Dear Marta,

A simulation of graphite opening along c can report a stress that comes partly from its own basis set. A modified kinetic energy suppresses this part, provided one assumption holds. Below I locate the assumption, drop it, and estimate the error in gigapascal.

1. The result

The electron orbitals are sums of plane waves. G is the full wave vector of a wave, c_G its coefficient in a normalised orbital, f the occupation of that orbital, and Σ runs over waves and orbitals. The ordinary kinetic energy of one wave is T = ħ²G²/2m. The modified functional replaces it by

T + P(T),  P(T) = (A/2) [1 + erf((T − E0)/s)].

The penalty P is a smooth step of height A and width s, centred at E0. In Hartree atomic units, twice this sum is G² + A[1 + erf((G²/2 − E0)/s)].

Strain moves a point r to (1 + ε)r, and stress is σ_ab = (1/Ω) dE/dε_ab, with Ω the cell volume and tension positive. The nine entries of ε count as independent. The list of waves and the occupations stay fixed.

The orbitals minimise the energy within the list, so a first-order change of their coefficients does not change the energy. The plane waves stay orthonormal in the strained cell, so no overlap term appears. The derivative may therefore be taken at fixed c_G. Wave vectors shrink as lengths grow, which gives

dT/dε_ab = −(ħ²/m) G_a G_b,
dP/dT = A exp(−((T − E0)/s)²) / (s√π).

The kinetic part of the stress follows:

Ω σ_ab = −(ħ²/m) Σ f |c_G|² G_a G_b [1 + A exp(−((T − E0)/s)²) / (s√π)].

The potential terms add their own stress, in which P does not appear.

2. Where the assumption enters

The formula is the kinetic part of the strain derivative of E_N, the energy within a fixed list of N waves. What you want is the derivative of E_∞, the energy of the same functional with all waves admitted. In E_∞ the penalty on a wave is set by its energy T relative to E0, whatever the cell length. For s → 0 followed by A → ∞, with no wave exactly at E0, this becomes a calculation with a constant cutoff E0.

Replacing dE_∞/dε by dE_N/dε assumes that the waves missing from the list contribute no stress. The step is meant to ensure this: every missing wave should lie a few s above E0 and so carry the full penalty A, with A large.

Stretching tests that condition. Let λ = c/c0 be the stretch, with the in-plane lattice fixed. In the unstretched cell the list holds all waves K up to a length K_c, whose kinetic energy is the cutoff Ec. Stretching turns K_z into K_z/λ, so the sphere becomes a flattened ellipsoid. At a point of its edge where K had direction cosine μ to the c axis, the energy is

T_edge(μ) = Ec (1 − μ² + μ²/λ²).

The lowest edge lies along c, at Ec/λ². Since Ω = λΩ0, this equals Ec(Ω0/Ω)². Equal stretching in all three directions would give Ec(Ω0/Ω)^(2/3). For graphite opening along c, the assumption therefore reads: Ec/λ² exceeds E0 by a few s.

3. The first correction

Take the orbitals as independent electrons in a given effective potential, and admit one missing wave with a small amplitude δ. If w is its coupling to the orbital through the Hamiltonian, the orbital energy changes by

2 Re(w*δ) + D|δ|²,  D = T + P(T) + V_av − e.

Here V_av is the cell-averaged potential and e the orbital energy. The minimum is at δ = −w/D and lowers the energy by |w|²/D. Neglecting the coupling of missing waves to one another, the second-order result for all of them is

E_∞ = E_N − L,  L = Σ_missing f |w|²/D.

The stress along c obtained from the fixed list is then too large by

Δσ = (1/Ω) λ dL/dλ = (1/Ω0) dL/dλ.

To evaluate L I use a model with three premises. First, e equals V_av, so D = T + P. Second, the waves are dense enough for an integral over G. Third, the coupling strength f|w|² per unit volume of G space is a function u(T) that does not change with λ. Then

L = ∫_outside u(T)/(T + P(T)) d³G.

At a fixed G the integrand does not depend on λ, so L changes through the moving edge alone. An edge point has G_z = K_c μ/λ, and a further stretch dλ lowers it by K_c μ dλ/λ². The edge element belonging to the solid angle dω has the projected area K_c² μ dω. The volume newly left outside is K_c³ μ² dω dλ/λ², and hence

dL/dλ = (4πK_c³/λ²) ∫₀¹ μ² u(T)/(T + P(T)) dμ,  T = T_edge(μ).

The unknown u can be traded for a quantity that a convergence run gives. Let γ = −dE/dEc be the energy gained per unit of extra cutoff, for the unstretched cell and without penalty. A thin shell of waves at K_c gives γ = 2πK_c³ u(Ec)/Ec². With h(T) = [u(T)/T]/[u(Ec)/Ec], the correction becomes

Δσ = (2γEc/(λ²Ω0)) ∫₀¹ μ² h(T) T/(T + P(T)) dμ,  T = T_edge(μ).

At λ = 1 the integral gives Δσ = (2γEc/3Ω0) · Ec/(Ec + P(Ec)). The last factor is the suppression by the penalty. It approaches 1 if the edge sinks below the step, and the basis-set stress returns.

Δσ is positive, so it acts as a spurious tension that pulls the layers together. A cell relaxed to zero computed stress comes out too short along c.

4. The size for graphite

The compiled lattice constants are a = 2.461 Å (Wikipedia, 300 K) and c0 = 6.7076 Å (Lebedeva 2016, 297 K). The hexagonal cell has the volume Ω0 = (√3/2)a²c0 = 35.2 Å³ and holds four atoms.

The numerical settings are assumed:

Cutoff of the list: Ec = 600 eV
Centre of the step: E0 = 500 eV
Width of the step: s = 20 eV
Height of the step: A = 5000 eV
Convergence slope: 0.1 meV per atom for each eV of cutoff, which fixes γ
Tail: h(T) = exp(−(T − Ec)/W), with W = 100 eV

The results below are therefore those of a model with graphite's cell. For each stretch I give the lowest edge energy and three values of Δσ: without penalty (P = 0), with every missing wave fully penalised (P = A), and with the actual step.

λ = 1: edge 600 eV; Δσ = 0.729 GPa without penalty, 0.0781 GPa fully penalised, 0.0781 GPa actual.

λ = 1.05: edge 544 eV; Δσ = 0.933 GPa without penalty, 0.0947 GPa fully penalised, 0.0947 GPa actual.

λ = 1.10: edge 496 eV; Δσ = 1.17 GPa without penalty, 0.112 GPa fully penalised, 0.135 GPa actual.

λ = 1.15: edge 454 eV; Δσ = 1.42 GPa without penalty, 0.129 GPa fully penalised, 0.629 GPa actual.

The difference between the last two values in a line is the price of losing the margin above E0. At λ = 1.10 the lowest edge has already passed below E0, and this price is 0.0229 GPa. At λ = 1.15 it is 0.500 GPa, and the total error is more than five times that of the unstretched cell. The fully penalised value is what the finite height A leaves even when the margin is intact.

The error with the actual step first follows the fully penalised curve, then leaves it as the lowest edge nears E0 and climbs towards the curve without penalty. The edge reaches E0 at λ = 1.095, marked by the vertical line. Plotted is Δσ on a logarithmic scale against λ, with Ec = 600 eV, E0 = 500 eV, s = 20 eV, A = 5000 eV, W = 100 eV and the convergence slope held fixed.

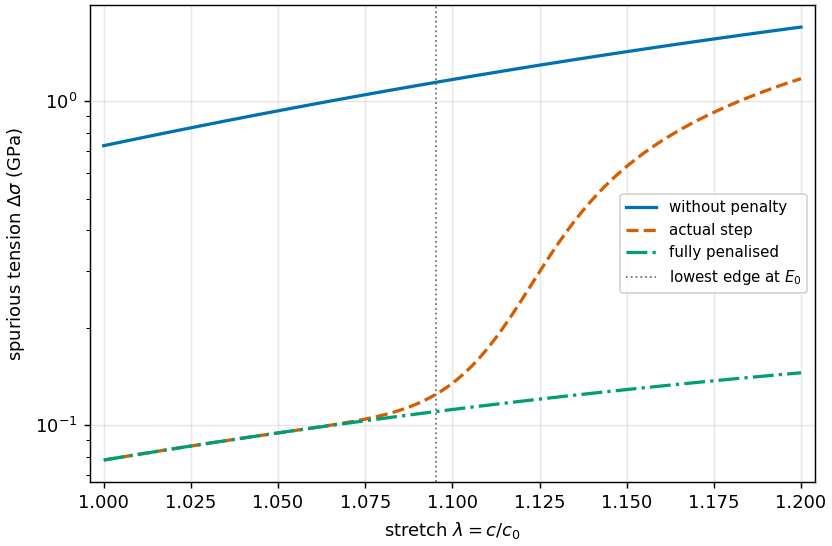

To turn stress into length, I need the stiffness C33 along c. The compiled values are C11 = 1109 GPa, C12 = 139 GPa and C13 = 0 GPa (Savini 2010, temperature not stated), and a bulk modulus B = 33.8 GPa (Ouyang 2019, room temperature). I combine them as if they described one crystal in linear elasticity.

Under a pressure p with C13 = 0, the strain along c is −p/C33, and each in-plane strain is −p/(C11 + C12). Adding the three strains gives

1/B = 2/(C11 + C12) + 1/C33,

and so C33 = 35.7 GPa. With C13 = 0, a spurious in-plane stress leaves c unchanged, so the relative error in c is Δσ/C33.

For the unstretched cell the model gives a c that is too short by 0.22 %. Without penalty the figure would be 2.0 %. For the cell at λ = 1.15, the spurious tension equals the stress that stretches the unstretched crystal by 1.8 % in linear elasticity.

5. Restoring the margin

At a margin of 2s the penalty is complete except for a fraction (1 − erf 2)/2, or 0.23 %. Keeping this margin up to a stretch λ requires

Ec ≥ λ²(E0 + 2s).

With the settings above, the list satisfies this up to λ = 1.054. To reach λ = 1.15, the cutoff of the unstretched cell must be raised to 714 eV, with E0, s and A unchanged. The number of waves grows as Ec^(3/2), here by a factor of 1.30. With the same u(T), the model's error at λ = 1.15 then falls from 0.629 GPa to 0.0756 GPa.

For your c-axis run, the cutoff should therefore be set from the longest cell you expect to reach, using the square of its stretch.

With best wishes,
Jonas